The subject is the thermal desorption of one adsorbed species during a linear temperature ramp. With $x=E(T-T_p)/(RT_p^2)$ and $E/(RT_p)\to\infty$, the desorption peaks, scaled to unit height, are

$$f_1(x)=\exp(1+x-e^x),\qquad f_2(x)=\operatorname{sech}^2(x/2)$$

for first and second order. Their full widths at half height are 2.45 and 3.53 in $x$, that is, these multiples of $RT_p^2/E$ in temperature. The comments below supply the steps.

**1. "Let the surface desorb with order $n$."**

The premises are these. The coverage $\theta$ is a fraction of a fixed site density. The molar activation energy $E>0$ and the prefactor $\nu$, in inverse seconds, depend on neither coverage nor temperature. Readsorption is left out, and the surface has one temperature, $T=T_0+\beta t$ with $\beta>0$. Then

$$r=-\frac{d\theta}{dt}=\nu\,\theta^n e^{-E/RT},\qquad n\in\{1,2\}.$$

The recorded quantity is the pressure $p$ above background in a chamber of volume $V$ with constant pumping speed $S$. The gas balance is $V\,dp/dt=Q-Sp$, where the gas load $Q$ is proportional to $r$ at constant gas temperature. Leaving out the accumulation term $V\,dp/dt$ gives $p=Q/S$, so the pressure trace has the shape of $r$. Dividing by the maximum removes the surface area, the pumping speed and the gauge factor.

Since $dT=\beta\,dt$, the rate per kelvin is $r/\beta$. It has the same normalized shape as the rate per second.

**2. "Setting the derivative to zero gives the peak temperature."**

The logarithm of the rate is $\ln r=\ln\nu+n\ln\theta-E/(RT)$. With $d\theta/dT=-r/\beta$,

$$\frac{d\ln r}{dT}=\frac{E}{RT^2}-n\,q,\qquad q=\frac{\nu}{\beta}\,\theta^{n-1}e^{-E/RT}.$$

At an interior maximum $T_p$, where the coverage is $\theta_p$, this vanishes:

$$\frac{E}{RT_p^2}=n\,\frac{\nu}{\beta}\,\theta_p^{\,n-1}e^{-E/RT_p}.\tag{A}$$

The factor $n$ comes from the exponent of $\theta$. For $n=2$ the coverage in (A) is the one left at the maximum, not the initial one.

Could there be a second maximum? Differentiating $\ln q$ gives

$$\frac{1}{q}\frac{dq}{dT}=\frac{E}{RT^2}-(n-1)q.$$

At any stationary point of $r$, $q=E/(nRT^2)$, so the right side equals $E/(nRT^2)>0$. Hence

$$\frac{d^2\ln r}{dT^2}=-\frac{2E}{RT^3}-n\frac{dq}{dT}<0$$

there. Every stationary point is a strict maximum. Two maxima would need a minimum between them, so there is at most one. The rate therefore rises strictly up to $T_p$ and falls strictly after it.

**3. "Introduce the reduced temperature."**

Put $\varepsilon=RT_p/E$. The definition of $x$ gives $T-T_p=\varepsilon xT_p$, or $T=T_p(1+\varepsilon x)$, with $1+\varepsilon x>0$. The change in the Arrhenius exponent is then

$$g(x)=\frac{E}{RT_p}-\frac{E}{RT}=\frac1\varepsilon\left(1-\frac{1}{1+\varepsilon x}\right)=\frac{x}{1+\varepsilon x}.$$

No approximation has entered. As $\varepsilon\to0$ at fixed $x$, $g\to x$. The difference is

$$x-g=\frac{\varepsilon x^2}{1+\varepsilon x}.$$

This shows why the exponent may be linearized while the exponential may not. The error in the exponent vanishes with $\varepsilon$, but the exponent itself tends to $x$, which does not vanish away from the maximum.

**4. "The prefactor and the ramp rate drop out."**

Let $y=\theta/\theta_p$. From $dT/dx=RT_p^2/E$ and the rate law,

$$\frac{dy}{dx}=-\frac{RT_p^2}{E}\,\frac{\nu}{\beta}\,\theta_p^{\,n-1}\,y^n e^{-E/RT}.$$

Equation (A) replaces the group $(\nu/\beta)\theta_p^{\,n-1}$ by $E\,e^{E/RT_p}/(nRT_p^2)$. The factors $RT_p^2/E$ cancel, and the two exponentials combine into $e^g$:

$$\frac{dy}{dx}=-\frac1n\,y^n e^{g(x)},\qquad y(0)=1.\tag{B}$$

The normalized rate is $f=r/r_p=y^n e^{g}$, where $r_p$ is the rate at the maximum. The parameters $\nu$, $\beta$ and the initial coverage have left the problem, and $\varepsilon$ alone remains.

**5. "Integrating the rate equation."**

Integrate from the maximum, where $y=1$ is known, instead of from the start of the ramp. Define

$$K(x)=\int_0^x e^{g(u)}\,du,$$

which is negative for $x<0$. Separation of variables in (B) gives $\ln y=-K$ for $n=1$ and $1/y-1=K/2$ for $n=2$. Therefore, at finite $\varepsilon$,

$$f_{1,\varepsilon}=e^{g-K},\qquad f_{2,\varepsilon}=\frac{e^{g}}{(1+K/2)^2}.\tag{C}$$

For given $\varepsilon$, the starting temperature does not occur in (C). It sets where the curve begins.

**6. "For large $E/RT_p$ the peak takes its limiting form."**

Take any bounded interval $|x|\le X$ and let $\varepsilon X<1/2$. Then $1+\varepsilon x>1/2$, and comment 3 gives $|g-x|\le2\varepsilon X^2$. So $g\to x$ uniformly on the interval, and with it $e^g\to e^x$ and $K\to e^x-1$. Inserting these limits in (C),

$$f_1=e^{x-(e^x-1)}=\exp(1+x-e^x),$$

$$f_2=\frac{e^x}{\left[1+(e^x-1)/2\right]^2}=\frac{4e^x}{(1+e^x)^2}=\frac{4}{(e^{x/2}+e^{-x/2})^2}=\operatorname{sech}^2(x/2).$$

Both equal one at $x=0$. The second is even in $x$ and the first is not.

What makes $\varepsilon$ small? Multiplying (A) by $T_pe^{E/RT_p}$ and writing $b=1/\varepsilon$ gives

$$b\,e^{b}=\frac{n\,\nu\,\theta_p^{\,n-1}T_p}{\beta}.$$

The left side increases with $b$, so $b$ is large when the dimensionless group on the right is large.

**7. "At the maximum, a fixed share of the coverage remains."**

This step does need the start of the ramp. Let $T_0/T_p$ stay fixed between zero and one while $\varepsilon\to0$. The starting point $x_0=-(1-T_0/T_p)/\varepsilon$ then tends to $-\infty$. For $x_0\le u\le0$, $0<1+\varepsilon u\le1$, so $g(u)\le u$ and $e^{g(u)}\le e^u$. This bound is integrable down to $-\infty$, and dominated convergence gives $K(x_0)\to-1$. With $\theta_0$ the initial coverage, comment 5 yields

$$\frac{\theta_p}{\theta_0}=e^{K(x_0)}\to\frac1e\quad(n=1),\qquad \frac{\theta_p}{\theta_0}=1+\frac{K(x_0)}{2}\to\frac12\quad(n=2).$$

The areas of the limiting peaks agree with this. By (B), $f=-n\,dy/dx$, so the area over all $x$ is $n\theta_0/\theta_p$, which is $e$ for first order and 4 for second order.

For $n=2$, putting $\theta_p=\theta_0/2$ into (A) gives the limiting peak condition $E/(RT_p^2)=(\nu\theta_0/\beta)e^{-E/RT_p}$. Its left side falls with $T_p$ and its right side rises, so a larger initial coverage lowers $T_p$. For $n=1$, (A) contains no coverage at all.

**8. "The half-height points follow at once."**

For second order they do. The condition $\operatorname{sech}^2(x/2)=1/2$ means $\cosh(x/2)=\sqrt2$, hence $\sinh(x/2)=\pm1$ and $e^{x/2}=\sqrt2\pm1$. Since $(\sqrt2-1)(\sqrt2+1)=1$, the two points are $x=\pm2\ln(1+\sqrt2)$, and

$$w_2=4\ln(1+\sqrt2),$$

which is 3.5255.

For first order the condition is $1+x-e^x=-\ln2$. The left side has derivative $1-e^x$, so it rises to zero at $x=0$ and then falls. It tends to $-\infty$ on both sides, so there are two solutions, $x_-<0<x_+$. With $z=e^x$ the condition becomes

$$\ln(2ez)=z,\qquad\text{or}\qquad -z\,e^{-z}=-\frac{1}{2e}.$$

This is the defining equation of the Lambert function $W$ for $-z$. The branch $W_0$, with values above $-1$, gives $z<1$. The branch $W_{-1}$, with values below $-1$, gives $z>1$. Thus

$$x_-=\ln\!\left[-W_0\!\left(-\tfrac{1}{2e}\right)\right],\qquad x_+=\ln\!\left[-W_{-1}\!\left(-\tfrac{1}{2e}\right)\right].$$

The values are $x_-=$ −1.461 and $x_+=$ 0.9852, so $w_1=x_+-x_-$ is 2.4464. The first-order peak reaches further below its maximum than above it.

The plot below shows the limiting peaks $f_1$ and $f_2$, for $\varepsilon\to0$, against the reduced temperature $x$, with a line at half height. The second-order peak is symmetric and the wider of the two, while the first-order peak rises slowly and drops steeply after its maximum.

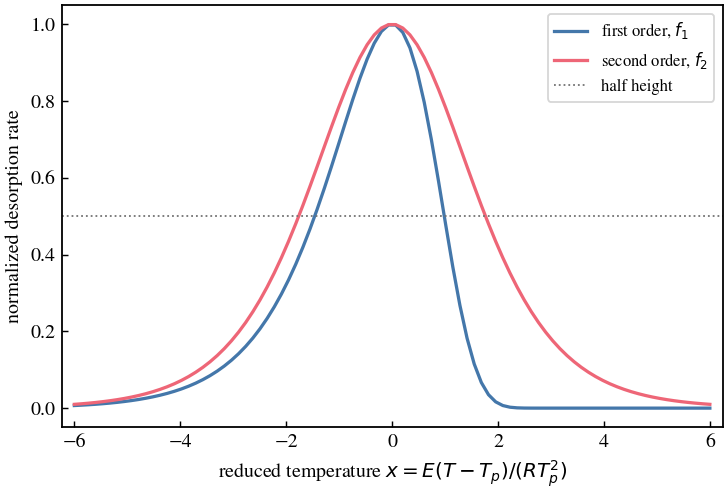

**9. "So the widths converge too."**

Convergence of curves does not by itself give convergence of widths. Here two facts supply it. First, each limiting curve crosses one half with non-zero slope. At a small distance $\delta$ inside the crossing it is above one half, and at the same distance outside it is below. By the uniform convergence of comment 6, the curves (C) satisfy the same two inequalities once $\varepsilon$ is small enough, so they cross within $\delta$ of the limiting point. Second, comment 2 showed that they are strictly monotonic on each side of the maximum, so there is one crossing per side.

Because $x$ is linear in $T$, the conversion to temperature needs no further expansion:

$$\Delta T=w_n\,\frac{RT_p^2}{E},\qquad n=1,2.\tag{D}$$

In (D) the numbers $w_n$ are the same for all $E$, $\nu$, $\beta$ and $\theta_0$ in the limit. The width in kelvin is not, since it contains $E$ and $T_p$.

**10. "Water from a hydroxyl-covered silica surface."**

Take a model surface and a made-up pressure trace with its maximum at 700 K and a full half-height width of 50 K. Two assumed mechanisms are compared. In the first, whole water molecules leave the hydroxyls that hold them, and $n=1$. In the second, two hydroxyls combine to release one water molecule at a rate proportional to $\theta^2$, where $\theta$ is the remaining hydroxyl fraction, and $n=2$. The water rate is then half the hydroxyl loss rate, a factor that normalization removes.

Solving (D) for the energy gives $E=w_nRT_p^2/\Delta T$. To test the limit, each energy is put back into the finite-$\varepsilon$ shapes (C), whose half-height points are found numerically.

| Quantity | Whole molecules, $n=1$ | Hydroxyl pairs, $n=2$ |
|---|---|---|
| $E$ from (D), kJ/mol | 199 | 287 |
| $\varepsilon=RT_p/E$ | 0.0292 | 0.0203 |
| Width from (C), K | 48.1 | 48.1 |
| Part below $T_p$, K | 28.1 | 23.5 |
| Part above $T_p$, K | 20.0 | 24.6 |

Both widths from (C) are smaller than the reading, by less than a tenth. The same reading thus yields two energies in the ratio $w_2/w_1$, which is 1.44, and the width from (D) cannot decide between the mechanisms. The asymmetry can in this model: the part below $T_p$ is the longer one for whole molecules and the shorter one for hydroxyl pairs.